\section*{Diffusion with immobilizing microvoids in a molecular-glass resist}

\subsection*{1. System and question}

A photoacid diffuses in a molecular-glass resist film during a bake. The acid moves with its anion as one neutral species. It occupies two kinds of places:
\begin{itemize}
\item dissolved sites between the glass molecules, concentration $C_D$, diffusivity $D_d$;
\item microvoids frozen into the glass, concentration $C_H$, diffusivity $F D_d$ with $0\le F\le 1$.
\end{itemize}
Both concentrations count molecules per volume of film, so the total is $C=C_D+C_H$. Flux $J$ is positive along $+x$.

Premises:
\begin{itemize}
\item The two populations are in local equilibrium,
\begin{equation}
C_H=\frac{K C_D}{1+aC_D}, \qquad C=C_D+\frac{K C_D}{1+aC_D}. \label{eq:iso}
\end{equation}
$K$ is a pure number, $a$ is a volume, and $K/a$ is the void capacity, the limit of $C_H$ at large $C_D$.
\item Each population has a flux down its own gradient.
\item $D_d$, $F$, $K$ and $a$ are constant in space and time.
\item The acid is neither created nor consumed during the bake, and the glass does not flow.
\end{itemize}

The voids are fully immobilizing: $F=0$. A molecule in a void stays there until it returns to a dissolved site.

\textbf{Question.} Exposure leaves a weak ripple of total acid on a uniform background,
\begin{equation}
C(x,t)=\bar C+\delta(t)\cos qx,\qquad q=\frac{2\pi}{p},\qquad |\delta|\ll\bar C . \label{eq:ripple}
\end{equation}
What fraction $M=\delta(t)/\delta(0)$ survives the bake, to first order in $\delta$?

\textbf{Data.} Pitch $p=40\,\mathrm{nm}$, bake time $t=60\,\mathrm{s}$, background $\bar C=0.1\,\mathrm{nm^{-3}}$. The glass is a model system with assumed parameters $D_d=0.5\,\mathrm{nm^2/s}$, $K=4$ and $a=20\,\mathrm{nm^3}$. All numerical results below belong to this model.

\subsection*{2. Attempt (wrong)}

\emph{This attempt contains an error and its answer is wrong.}

Acid flows down its concentration gradient. The mobile acid has diffusivity $D_d$, and the voids contribute no mobility. Hence
\begin{equation}
J=-D_d\,\frac{\partial C}{\partial x}. \qquad\text{(wrong)} \label{eq:bad}
\end{equation}
Total acid is conserved:
\begin{equation}
\frac{\partial C}{\partial t}=-\frac{\partial J}{\partial x}. \label{eq:cons}
\end{equation}
Together these give
\begin{equation}
\frac{\partial C}{\partial t}=D_d\,\frac{\partial^2 C}{\partial x^2}. \qquad\text{(wrong)}
\end{equation}
Insert the ripple. Two space derivatives of $\cos qx$ bring down $-q^2$, so $\dot\delta=-q^2D_d\,\delta$ and
\begin{equation}
M_{\rm wrong}=e^{-q^2D_dt}=0.477. \qquad\text{(wrong)} \label{eq:Mbad}
\end{equation}

\subsection*{3. Symptom}

The answer contains neither $K$, nor $a$, nor $F$. The voids have dropped out of a problem about voids.

Split the gradient in (\ref{eq:bad}) into its two parts:
\begin{equation}
-D_d\frac{\partial C}{\partial x}
=-D_d\frac{\partial C_D}{\partial x}-D_d\frac{\partial C_H}{\partial x}. \label{eq:split}
\end{equation}
The first term is the flux of dissolved acid. The second is a flux of acid in voids, carried with the full diffusivity $D_d$. With $F=0$ that flux is zero. The attempt has therefore set $F=1$ while claiming $F=0$.

At the stated background, $62.1\,\%$ of the gradient of $C$ lies in the void population (slope computed in Section 5). The attempt thus assigns this share of its flux to molecules that do not move.

A limit shows the same contradiction. Raise $K$ at fixed $\bar C$ and $a$. Equation (\ref{eq:iso}) then forces $C_D\to0$: almost all acid sits in voids, and the ripple should freeze. Equation (\ref{eq:Mbad}) keeps the same decay.

\subsection*{4. Faulty line}

The faulty line is (\ref{eq:bad}). It joins the diffusivity of one population to the gradient of both. For $F=0$ the flux is
\begin{equation}
J=-D_d\,\frac{\partial C_D}{\partial x}. \label{eq:good}
\end{equation}

The conservation law (\ref{eq:cons}) is right as it stands. Exchange between sites and voids changes $C_D$ and $C_H$ by opposite amounts and leaves $C$ unchanged.

A half-mend fails too. Replacing $C$ by $C_D$ on both sides gives $\partial C_D/\partial t=D_d\,\partial^2C_D/\partial x^2$, which again decays at the rate $q^2D_d$. Its flux is right, but its left side omits the acid that the voids take up or release. The consistent pair is: total concentration in the storage term, dissolved concentration in the flux.

\subsection*{5. Mended derivation}

\textbf{Step 1: slope of the void isotherm.} Differentiate $C_H$ in (\ref{eq:iso}) by the quotient rule:
\begin{equation}
\sigma\equiv\frac{dC_H}{dC_D}
=\frac{K(1+aC_D)-aKC_D}{(1+aC_D)^2}
=\frac{K}{(1+aC_D)^2}. \label{eq:sigma}
\end{equation}

\textbf{Step 2: relate the gradients.} By the chain rule,
\begin{equation}
\frac{\partial C}{\partial x}=(1+\sigma)\frac{\partial C_D}{\partial x}. \label{eq:grad}
\end{equation}

\textbf{Step 3: add the fluxes.} Keep $F$ general for the moment:
\begin{equation}
J=-D_d\frac{\partial C_D}{\partial x}-FD_d\frac{\partial C_H}{\partial x}
=-D_d(1+F\sigma)\frac{\partial C_D}{\partial x}.
\end{equation}

\textbf{Step 4: express the flux by the total gradient.} Eliminate $\partial C_D/\partial x$ with (\ref{eq:grad}) and define $D_{\rm eff}$ by $J=-D_{\rm eff}\,\partial C/\partial x$:
\begin{equation}
D_{\rm eff}=D_d\,
\frac{1+\dfrac{FK}{(1+aC_D)^2}}{1+\dfrac{K}{(1+aC_D)^2}}. \label{eq:Deff}
\end{equation}
For $F=1$ this is $D_d$, the value used in the attempt. For fully immobilizing voids,
\begin{equation}
D_{\rm eff}=\frac{D_d}{1+\sigma}\qquad(F=0). \label{eq:D0}
\end{equation}

\textbf{Step 5: find $C_D$ from the given total.} Set $u=aC_D$ and $s=a\bar C$. Equation (\ref{eq:iso}) becomes $u+Ku/(1+u)=s$, or
\begin{equation}
u^2+(1+K-s)u-s=0 .
\end{equation}
For $s>0$ the product of the roots is $-s<0$, so one root is positive:
\begin{equation}
u=\frac{s-1-K+R}{2},\qquad R=\sqrt{(1+K-s)^2+4s}. \label{eq:u}
\end{equation}
Since $1/(1+\sigma)=dC_D/dC=du/ds$, differentiation gives $D_{\rm eff}$ directly in terms of the total:
\begin{equation}
\frac{D_{\rm eff}}{D_d}=\frac12\left(1+\frac{s+1-K}{R}\right)\qquad(F=0). \label{eq:closed}
\end{equation}
As $K\to\infty$ at fixed $s$, the fraction $(s+1-K)/R$ tends to $-1$ and $D_{\rm eff}\to0$. The ripple freezes, as Section 3 required.

\textbf{Step 6: let the ripple decay.} The balance is
\begin{equation}
\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left(D_{\rm eff}(C)\frac{\partial C}{\partial x}\right).
\end{equation}
The gradient is already of first order in $\delta$, so $D_{\rm eff}$ may be taken at $\bar C$. Then $\dot\delta=-q^2D_{\rm eff}(\bar C)\,\delta$ and
\begin{equation}
M=\exp\left(-\frac{q^2D_dt}{1+\sigma}\right). \label{eq:M}
\end{equation}

\textbf{Numbers.} Equation (\ref{eq:u}) gives $C_D=0.0281\,\mathrm{nm^{-3}}$. Then $\sigma=1.64$, $D_{\rm eff}=0.189\,\mathrm{nm^2/s}$, and
\begin{equation}
M=0.756.
\end{equation}

\textbf{Slope, not fraction.} The dissolved fraction of the acid is $C_D/\bar C=0.281$, whereas $D_{\rm eff}/D_d=0.379$. The two differ because a small added amount of acid divides between the populations according to the slope $\sigma$, while the acid already present is divided in the ratio $C_H/C_D=K/(1+aC_D)$. They coincide in the limit $aC_D\to0$, where both ratios equal $K$.

\subsection*{6. Check from exchange kinetics}

Drop local equilibrium and follow both populations. Let voids fill at a rate proportional to $C_D$ and to the free capacity, and empty with rate constant $r_0$:
\begin{equation}
\left.\frac{\partial C_H}{\partial t}\right|_{F=0}=r_0\left[aC_D\left(\frac Ka-C_H\right)-C_H\right].
\end{equation}
Setting the bracket to zero returns (\ref{eq:iso}). Now write $\delta_D$ and $\delta_H$ for the two ripple amplitudes and linearize. At equilibrium the free capacity is $(K/a)/(1+aC_D)$, hence
\begin{equation}
\dot\delta_H=r(\sigma\delta_D-\delta_H),\qquad r=r_0(1+aC_D).
\end{equation}
The dissolved amplitude loses what the voids gain, and it also diffuses:
\begin{equation}
\dot\delta_D=-\kappa\,\delta_D-r(\sigma\delta_D-\delta_H),\qquad \kappa=q^2D_d .
\end{equation}
Solutions proportional to $e^{-\gamma t}$ require $(\kappa+r\sigma-\gamma)(r-\gamma)-r^2\sigma=0$, that is,
\begin{equation}
\gamma^2-\gamma\,[\kappa+r(1+\sigma)]+\kappa r=0. \label{eq:gamma}
\end{equation}
The roots have product $\kappa r$, and the larger is at least half their sum. The smaller root therefore stays below $2\kappa/(1+\sigma)$ for every $r$. Divide (\ref{eq:gamma}) by $r$ and let $r\to\infty$ at bounded $\gamma$:
\begin{equation}
\gamma\to\frac{\kappa}{1+\sigma}=q^2D_{\rm eff}.
\end{equation}
This is the decay rate in (\ref{eq:M}), obtained without the definition of $D_{\rm eff}$.

The next order in $1/r$ measures the local-equilibrium premise:
\begin{equation}
\gamma=\frac{\kappa}{1+\sigma}\left[1-\frac{\kappa\sigma}{r(1+\sigma)^2}+O(r^{-2})\right]. \label{eq:next}
\end{equation}
For an assumed exchange rate $r=1\,\mathrm{s^{-1}}$ the first-order term lowers the decay rate by $0.29\,\%$.

\subsection*{7. Size of the error}

Dividing the wrong diffusivity by the right one gives the error factor
\begin{equation}
E=\frac{D_d}{D_{\rm eff}}=1+\sigma=1+\frac{K}{(1+aC_D)^2}\qquad(F=0). \label{eq:E}
\end{equation}
For the stated film:
\begin{itemize}
\item The diffusivity is too large by a factor $E=2.64$.
\item The diffusion length $\sqrt{2Dt}$ is too large by a factor $\sqrt E=1.62$: the attempt gives $7.75\,\mathrm{nm}$ in place of $4.77\,\mathrm{nm}$.
\item The surviving ripple is $0.756$, not $0.477$. The attempt understates it by $36.9\,\%$ of the right value.
\item The ripple falls to the wrong answer's level after $Et=158\,\mathrm{s}$ of bake, not after $60\,\mathrm{s}$.
\end{itemize}

The error depends on loading. Because $dC/dC_D=1+\sigma>0$, $C_D$ rises with the total, and $\sigma$ falls as $C_D$ rises. So $E$ decreases from $1+K$ at vanishing loading towards 1 at high loading, where the voids are nearly full and added acid stays dissolved. With the same pitch, bake and glass:

\begin{center}
\begin{tabular}{cccc}
\hline
$\bar C$ ($\mathrm{nm^{-3}}$) & $C_D$ ($\mathrm{nm^{-3}}$) & $E$ & $M$ \\
\hline
0.01 & 0.00207 & 4.69 & 0.854 \\
0.1 & 0.0281 & 2.64 & 0.756 \\
0.5 & 0.327 & 1.07 & 0.501 \\
\hline
\end{tabular}
\end{center}

The attempt gives $M=0.477$ in all three rows. Its error is largest in the row with the least acid.

The surviving fraction $M$ falls as the background $\bar C$ rises and approaches the attempt's constant value from above. The curves compare (\ref{eq:M}) with the wrong result (\ref{eq:Mbad}) at fixed $p=40\,\mathrm{nm}$, $t=60\,\mathrm{s}$, $D_d=0.5\,\mathrm{nm^2/s}$, $K=4$ and $a=20\,\mathrm{nm^3}$.

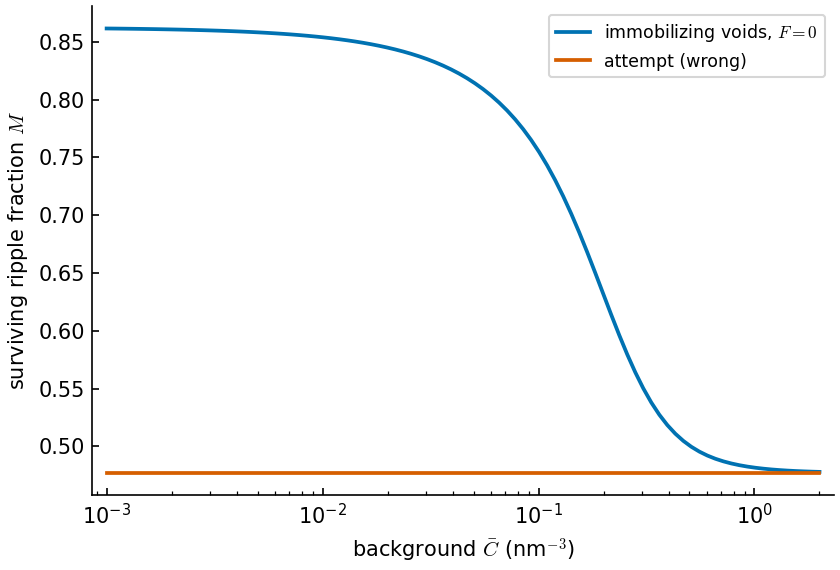

\subsection*{8. The same slip across a large gradient}

Let one face of a film of thickness $L$ hold the total concentration $\bar C$ and the other face hold zero, in steady state with $F=0$. The flux is then the same at every $x$. Integrating (\ref{eq:good}) across the film gives
\begin{equation}
J=\frac{D_d\,C_D(\bar C)}{L}. \label{eq:steady}
\end{equation}
The voids hold acid but contribute nothing to the steady flux. The slip gives $J_{\rm wrong}=D_d\bar C/L$, so
\begin{equation}
\frac{J_{\rm wrong}}{J}=\frac{\bar C}{C_D}=1+\frac{K}{1+aC_D}=3.56.
\end{equation}
This factor differs from $E$ at $\bar C$. The flux involves $D_{\rm eff}$ at all concentrations between zero and $\bar C$:
\begin{equation}
\int_0^{\bar C}D_{\rm eff}(C)\,dC=D_d\int_0^{\bar C}\frac{dC_D}{dC}\,dC=D_d\,C_D(\bar C),
\end{equation}
which agrees with (\ref{eq:steady}). A weak ripple tests the slope of the isotherm at one point; a film between $\bar C$ and zero tests its chord.

\subsection*{9. Exercises}

\textbf{1.} How long must the stated film be baked to halve the ripple?

\emph{Answer.} Set $M=1/2$ in (\ref{eq:M}):
\begin{equation}
t_{1/2}=\frac{(1+\sigma)\ln2}{q^2D_d}=148\,\mathrm{s}.
\end{equation}
The slip gives $56.2\,\mathrm{s}$.

\textbf{2.} Let the voids be partly mobile, with an assumed $F=0.2$. By what factor does the slip now overstate the diffusivity?

\emph{Answer.} From (\ref{eq:Deff}),
\begin{equation}
\frac{D_d}{D_{\rm eff}}=\frac{1+\sigma}{1+F\sigma}=1.99.
\end{equation}
For $\sigma>0$ this ratio falls as $F$ rises and reaches 1 at $F=1$, the case that the faulty line describes.